The contour labels aren't Grüneisen parameters, so the mode doesn't go from $\gamma=-2$ to $\gamma=+2$ as the bond lengthens. They give the percentage change in the mode's frequency $\omega$, relative to its value at the unstrained bond length $r_0$. The Grüneisen parameter is hidden in how quickly you cross the contours, and you can recover it with a ruler.

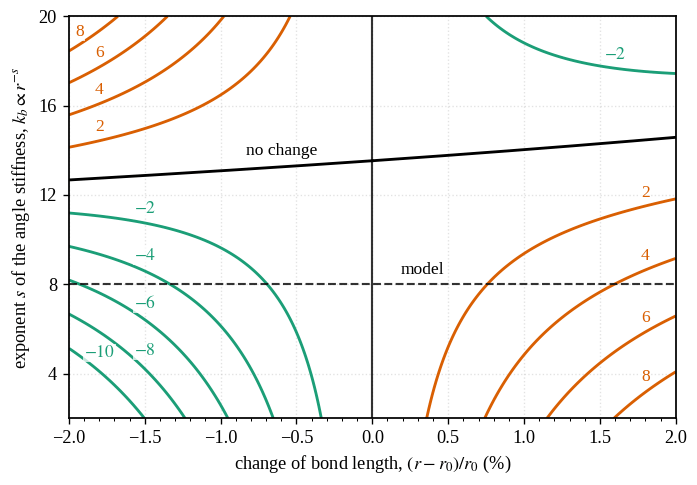

Follow the dashed line. Green on the left and orange on the right tell the same story: compression lowers the frequency, stretching raises it. With $\gamma=-d\ln\omega/d\ln V$ and $V\propto r^3$, that means one negative $\gamma$ at $r_0$.

For its size, read where the dashed line cuts the $-2$ and $2$ contours on either side of zero. Call their horizontal separation $\Delta$, in percent. The frequency changes by 4% over that distance, so

$$\gamma(r_0)\approx-\frac{1}{3}\,\frac{4}{\Delta}.$$

You should get about $-0.9$. Use this innermost pair, because the slope changes farther out.

You can check this without using $\Delta$ at all. Read the exponent $s^*$ where the black "no change" curve meets the vertical line; there $\gamma(r_0)=0$. At $r_0$ all the sideways stiffness comes from the bond angles, and it varies as $r^{-(2+s)}$. The frequency goes as the square root of stiffness and the volume as $r^3$, so each extra unit of $s$ adds $\tfrac12\times\tfrac13=\tfrac16$ to $\gamma$. The tension that stretching puts into the bonds stiffens the mode by an amount independent of $s$. Therefore

$$\gamma(r_0)=\frac{s-s^*}{6}.$$

Put in $s=8$ and the two readings should agree. The second formula also gives you $\gamma$ for any other exponent on the axis.

One caution before you turn this into a thermal expansion: the map describes a single transverse acoustic mode, at the zone-boundary point X, in a simple force model with silicon's structure but parameters not fitted to silicon. A negative $\gamma$ here favours contraction on heating, but the crystal's actual response depends on all its modes, weighted by their heat capacities.